Dear Ines,

Your question about the L1$_0$ FePt layer was how the field needed to reverse one grain depends on the tilt $\psi$ between the write field and the film normal. For a grain that reverses by coherent rotation the answer is

$$h_{\rm sw}(\psi)=\left(\cos^{2/3}\psi+\sin^{2/3}\psi\right)^{-3/2},\qquad h=\frac{|H|}{H_K},\qquad H_K=\frac{2K}{\mu_0M_s}.$$

For tilts above $\pi/4$ the magnetisation component along the field changes sign earlier, at $h_c=\tfrac12\sin2\psi$. I derive both results below, in SI units, and then apply them to one model grain.

## Premises

1. The magnetisation is uniform inside the grain and has fixed magnitude $M_s$. The state of the grain is therefore a unit vector $\mathbf m$.
2. The anisotropy is uniaxial, with its easy axis $\mathbf n$ along the film normal. The constant $K>0$ contains the crystal anisotropy and the shape anisotropy of a spheroidal grain with axis $\mathbf n$.
3. The field is uniform over the grain and lies along a fixed axis at angle $\psi$ to $\mathbf n$, with $0<\psi<\pi/2$. Its value $H$ carries a sign. Fields from neighbouring grains are left out.
4. There is no thermal activation, the field changes slowly, and the motion is overdamped: $\mathbf m$ turns along the steepest descent of the energy. It therefore stays in a local minimum while that minimum exists, and slides downhill once it has gone.

## The energy

Let $\theta$ be the angle of $\mathbf m$ from the positive field direction, measured in the plane of the field and $\mathbf n$, in the sense that puts $\mathbf n$ at $\theta=\psi$. The energy density is

$$E=K\sin^2(\theta-\psi)-\mu_0M_sH\cos\theta .$$

The grain starts magnetised along $+\mathbf n$, and the field is then applied in the negative direction, $H=-|H|$. I measure the magnetisation from the easy axis with $\varphi=\theta-\psi$ and divide the energy by $2K$. Since $\mu_0M_s|H|/(2K)=h$,

$$\varepsilon(\varphi)=\frac{E}{2K}=\tfrac12\sin^2\varphi+h\cos(\varphi+\psi).$$

The initial state is $\varphi=0$ at $h=0$, and the reversed state at zero field is $\varphi=\pi$.

## The branch that the grain follows

Differentiation gives

$$\varepsilon'(\varphi)=\sin\varphi\cos\varphi-h\sin(\varphi+\psi).$$

At $\varphi=0$ this equals $-h\sin\psi<0$, so the field turns $\mathbf m$ towards positive $\varphi$. In the quadrant $0<\varphi<\pi/2$ we have $0<\varphi+\psi<\pi$, hence $\sin(\varphi+\psi)>0$, and I may write

$$\varepsilon'(\varphi)=\sin(\varphi+\psi)\,[\eta(\varphi)-h],\qquad \eta(\varphi)=\frac{\sin\varphi\cos\varphi}{\sin(\varphi+\psi)} .$$

Equilibrium in this quadrant means $\eta(\varphi)=h$. The function $\eta$ tells us which field holds the magnetisation at the angle $\varphi$. Expanding $\sin(\varphi+\psi)$ gives its reciprocal as

$$\frac1{\eta(\varphi)}=\frac{\sin\psi}{\sin\varphi}+\frac{\cos\psi}{\cos\varphi},$$

with the derivative

$$\frac{d}{d\varphi}\frac1\eta=-\frac{\sin\psi\cos\varphi}{\sin^2\varphi}+\frac{\cos\psi\sin\varphi}{\cos^2\varphi}.$$

This derivative is negative when $\tan^3\varphi<\tan\psi$ and positive when $\tan^3\varphi>\tan\psi$. Therefore $\eta$ rises from zero at $\varphi=0$ to a single maximum at the angle $\varphi_c$ given by

$$\tan\varphi_c=\tan^{1/3}\psi ,$$

and then falls back to zero at $\varphi=\pi/2$.

**Stability in the plane.** Differentiate $\varepsilon'=\sin(\varphi+\psi)[\eta-h]$ once more and set $h=\eta$. The term with the bracket drops out, which leaves

$$\varepsilon''=\sin(\varphi+\psi)\,\eta'(\varphi).$$

The rising part of $\eta$ consists of minima and the falling part of maxima.

**Stability out of the plane.** Tilt $\mathbf m$ out of the plane by a small angle $\delta$. Both $\mathbf m\cdot\mathbf n$ and the component of $\mathbf m$ along the field are multiplied by $\cos\delta$, so that

$$\varepsilon=\tfrac12\left(1-\cos^2\delta\cos^2\varphi\right)+h\cos\delta\cos(\varphi+\psi).$$

The second derivative at $\delta=0$ is $\cos^2\varphi-h\cos(\varphi+\psi)$. Multiply it by $\sin\varphi$ and replace $\sin\varphi\cos\varphi$ by $h\sin(\varphi+\psi)$, as equilibrium demands:

$$h\left[\sin(\varphi+\psi)\cos\varphi-\cos(\varphi+\psi)\sin\varphi\right]=h\sin\psi .$$

The out-of-plane stiffness is thus $h\sin\psi/\sin\varphi$, which is positive for $0<\varphi<\pi$. The in-plane minima are minima on the whole sphere.

As $h$ grows slowly from zero, the magnetisation follows the rising part of $\eta$ and turns continuously from $\varphi=0$ to $\varphi_c$. Its minimum ceases to exist when $h$ exceeds the maximum of $\eta$. That maximum is the switching field.

## The switching field

Write $D=\cos^{2/3}\psi+\sin^{2/3}\psi$. The condition $\tan\varphi_c=\tan^{1/3}\psi$, together with $\sin^2\varphi_c+\cos^2\varphi_c=1$, gives

$$\sin\varphi_c=\frac{\sin^{1/3}\psi}{\sqrt D},\qquad \cos\varphi_c=\frac{\cos^{1/3}\psi}{\sqrt D}.$$

Inserted in the reciprocal of $\eta$, these yield

$$\frac1{h_{\rm sw}}=\sqrt D\left(\sin^{2/3}\psi+\cos^{2/3}\psi\right)=D^{3/2},$$

and hence

$$\boxed{\,h_{\rm sw}(\psi)=\left(\cos^{2/3}\psi+\sin^{2/3}\psi\right)^{-3/2}\,}$$

## The astroid

The same result becomes a curve in the plane of field components. Let $h_z$ be the reduced field component along $+\mathbf n$, and $h_x$ the component along the in-plane direction to which $\varphi=\pi/2$ points. The energy reads

$$\varepsilon=\tfrac12\sin^2\varphi-h_x\sin\varphi-h_z\cos\varphi ,$$

and comparison with the earlier form gives $h_x=h\sin\psi$ and $h_z=-h\cos\psi$ for our reversed field. A minimum merges with a maximum where the first two derivatives vanish together:

$$h_x\cos\varphi-h_z\sin\varphi=\sin\varphi\cos\varphi,$$
$$h_x\sin\varphi+h_z\cos\varphi=-\cos2\varphi .$$

Multiply the first equation by $\cos\varphi$, the second by $\sin\varphi$, and add:

$$h_x=\sin\varphi\left(\cos^2\varphi-\cos2\varphi\right)=\sin^3\varphi .$$

Multiply the second by $\cos\varphi$, the first by $\sin\varphi$, and subtract:

$$h_z=-\cos\varphi\left(\cos2\varphi+\sin^2\varphi\right)=-\cos^3\varphi .$$

Eliminating $\varphi$ leaves the astroid

$$|h_x|^{2/3}+|h_z|^{2/3}=1 .$$

With $|h_x|=h\sin\psi$ and $|h_z|=h\cos\psi$ this is $h^{2/3}D=1$, the boxed formula again.

The parametrisation also tells you which state is lost on which arc. Because $h_z=-\cos^3\varphi$, the state that disappears on the half with $h_z<0$ has $\cos\varphi>0$: it points up while the normal field component points down. On the half with $h_z>0$ the state that disappears points down. A grain magnetised up is therefore written by crossing the lower half of the astroid.

## Where the magnetisation lands

Loss of the minimum amounts to reversal if the slide ends in the opposite well, so this has to be shown. Take $h>h_{\rm sw}$.

- For $0<\varphi<\pi/2$ we have $\eta(\varphi)<h$, hence $\varepsilon'<0$. At the two ends $\varepsilon'$ equals $-h\sin\psi$ and $-h\cos\psi$, both negative.
- For $\pi/2<\varphi\le\pi-\psi$ the product $\sin\varphi\cos\varphi$ is negative and $\sin(\varphi+\psi)\ge0$, hence $\varepsilon'<0$ again.
- At $\varphi=\pi$ we have $\varepsilon'=h\sin\psi>0$.

The energy is symmetric under reflection in the plane of the field and $\mathbf n$, so the steepest descent stays in that plane. The magnetisation slides through the first two ranges and stops between $\pi-\psi$ and $\pi$. Put $\varphi=\pi-\chi$ with $0<\chi<\psi$. The equilibrium condition becomes

$$\frac1h=\frac{\sin\psi}{\sin\chi}-\frac{\cos\psi}{\cos\chi}.$$

The first term on the right falls with $\chi$ and the subtracted term rises, so the right-hand side decreases steadily from infinity at $\chi=0$ to zero at $\chi=\psi$. There is one solution for each $h>0$. Since $\varepsilon'$ changes there from negative to positive, and the out-of-plane stiffness is positive as shown above, this solution is a minimum.

Two consequences matter for writing.

- After the jump, lowering $h$ to zero takes $\chi$ to zero, so the grain ends at $\varphi=\pi$. It has been written.
- If $h$ is lowered before it reaches $h_{\rm sw}$, the magnetisation runs back along the rising part of $\eta$ to $\varphi=0$. The grain has not been written.

Reversing both $\mathbf m$ and $H$ leaves $E$ unchanged. A positive field above $h_{\rm sw}$, applied and then removed, therefore prepares the state $\varphi=0$ from which I started.

## Shape of the angular dependence

With $u=\sin^2\psi$ the sum in the switching formula is $D=(1-u)^{1/3}+u^{1/3}$. This function is strictly concave on $0<u<1$ and symmetric about $u=\tfrac12$, so its maximum lies there, with the value $2\cdot2^{-1/3}=2^{2/3}$. The switching field accordingly has its minimum

$$h_{\rm sw}=\left(2^{2/3}\right)^{-3/2}=\tfrac12\qquad\text{at}\qquad \psi=\frac{\pi}{4},$$

that is, at 45°. The symmetry also gives $h_{\rm sw}(\pi/2-\psi)=h_{\rm sw}(\psi)$.

At small tilt, $\cos^{2/3}\psi=1+O(\psi^2)$ and $\sin^{2/3}\psi=\psi^{2/3}+O(\psi^{8/3})$, so to leading order

$$1-h_{\rm sw}\simeq\tfrac32\,\psi^{2/3}.$$

The slope of this expression diverges as $\psi\to0$. Near perpendicular writing, the switching field thus has a cusp as a function of tilt.

The two end points follow directly from $\varepsilon'$. For $\psi=0$ the state $\varphi=0$ has $\varepsilon''=1-h$ and loses stability at $h=1$. For $\psi=\pi/2$ we have $\varepsilon'=\cos\varphi\,(\sin\varphi-h)$; the magnetisation turns continuously with $\sin\varphi=h$ and reaches the field direction at $h=1$, without a jump. The formula gives 1 in both cases, but in the second it marks the end of a reversible rotation.

## The coercivity

A magnetometer that records the component along the field axis sees

$$m_\parallel=\cos\theta=\cos(\varphi+\psi).$$

The coercivity $h_c$ is the reduced reversed field at which $m_\parallel$ passes through zero. At the start of the branch $m_\parallel=\cos\psi>0$. It vanishes when $\varphi=\pi/2-\psi$, and the field that holds the magnetisation there is

$$\eta\!\left(\tfrac{\pi}{2}-\psi\right)=\frac{\cos\psi\sin\psi}{1}=\tfrac12\sin2\psi .$$

The grain reaches this angle before it switches if $\pi/2-\psi<\varphi_c$. Taking tangents of both sides, this is $\cot\psi<\tan^{1/3}\psi$, or $\tan^{4/3}\psi>1$, which means $\psi>\pi/4$. There are two regimes.

**Tilt above $\pi/4$.** The component changes sign during reversible rotation, and

$$h_c=\tfrac12\sin2\psi<h_{\rm sw}.$$

The inequality holds because $\eta$ increases strictly up to its maximum at $\varphi_c$.

**Tilt below $\pi/4$.** The component is still positive when the minimum disappears. After the jump it is $m_\parallel=\cos(\pi-\chi+\psi)=-\cos(\psi-\chi)<0$. The sign change takes place in the jump itself, and $h_c=h_{\rm sw}$.

At $\psi=\pi/4$ both expressions equal $\tfrac12$.

For $\psi>\pi/4$ there is consequently a window $h_c<h<h_{\rm sw}$ in which the signal along the field has changed sign while the grain is still in its old well.

The tilt $\psi$ is varied between the film normal and the film plane, and the reduced fields $h_{\rm sw}$ and $h_c$ are plotted against it; no other parameter enters. The two curves coincide up to $\psi=\pi/4$, where the switching field has its minimum. Beyond that tilt $h_{\rm sw}$ rises again while $h_c$ falls towards zero, and the gap between them is the window.

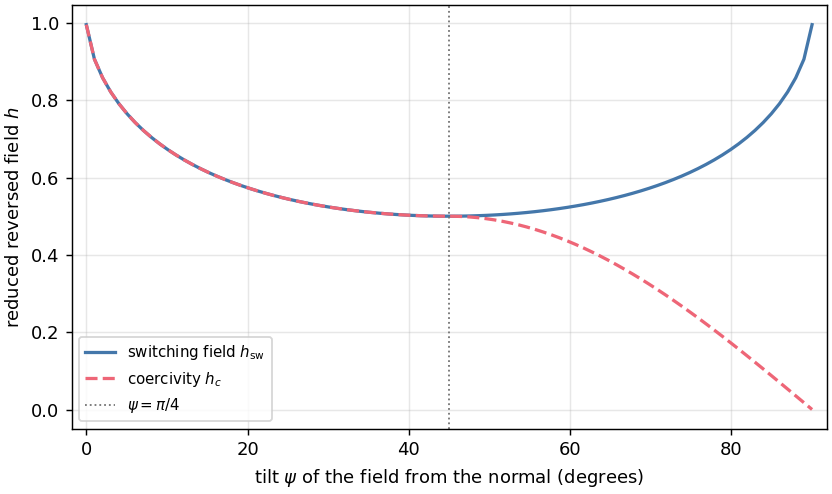

## One grain under a tilted write field

Take a write field tilted by 60° from the normal. For the magnetisation of the model grain I use the compiled room-temperature lattice constants of L1$_0$ FePt listed by Sawada (2023). They refer to the two-atom cell: $a=$ 2.7268 Å and $c=$ 3.7261 Å, the latter entry labelled 0.1 GPa. To the cell I attach an assumed moment of 3 $\mu_B$, and to the grain an assumed total anisotropy constant $K=$ 4 × 10⁶ J/m³. The fields below are those of this model grain.

The magnetisation is the moment divided by the cell volume $a^2c$, which gives $M_s=$ 1.00 × 10⁶ A/m. The anisotropy field follows as $\mu_0H_K=2K/M_s=$ 7.97 T. At the chosen tilt the two formulas give:

| quantity | reduced value | $\mu_0\lvert H\rvert$ (T) |
|---|---|---|
| sign change of $m_\parallel$, $h_c$ | 0.433 | 3.45 |
| switching, $h_{\rm sw}$ | 0.524 | 4.17 |

Now apply a slow reversed pulse with a peak of 3.8 T, which lies between the two fields. Solving $\eta(\varphi)=h$ on the rising part of the branch gives $\varphi=$ 35.8° at the peak, with $m_\parallel=$ −0.101. The component along the field has changed sign, yet when the pulse ends the magnetisation returns to $\varphi=0$ and the grain is unwritten.

Raise the peak just above 4.17 T and the minimum at $\varphi_c=$ 50.2° disappears. The magnetisation then lands 20.8° from the reversed easy direction and relaxes onto that direction as the field is removed. At this tilt, the field that writes the model grain is $h_{\rm sw}/h_c=$ 1.21 times the field at which the grain's own component $m_\parallel$ crosses zero.

Tomas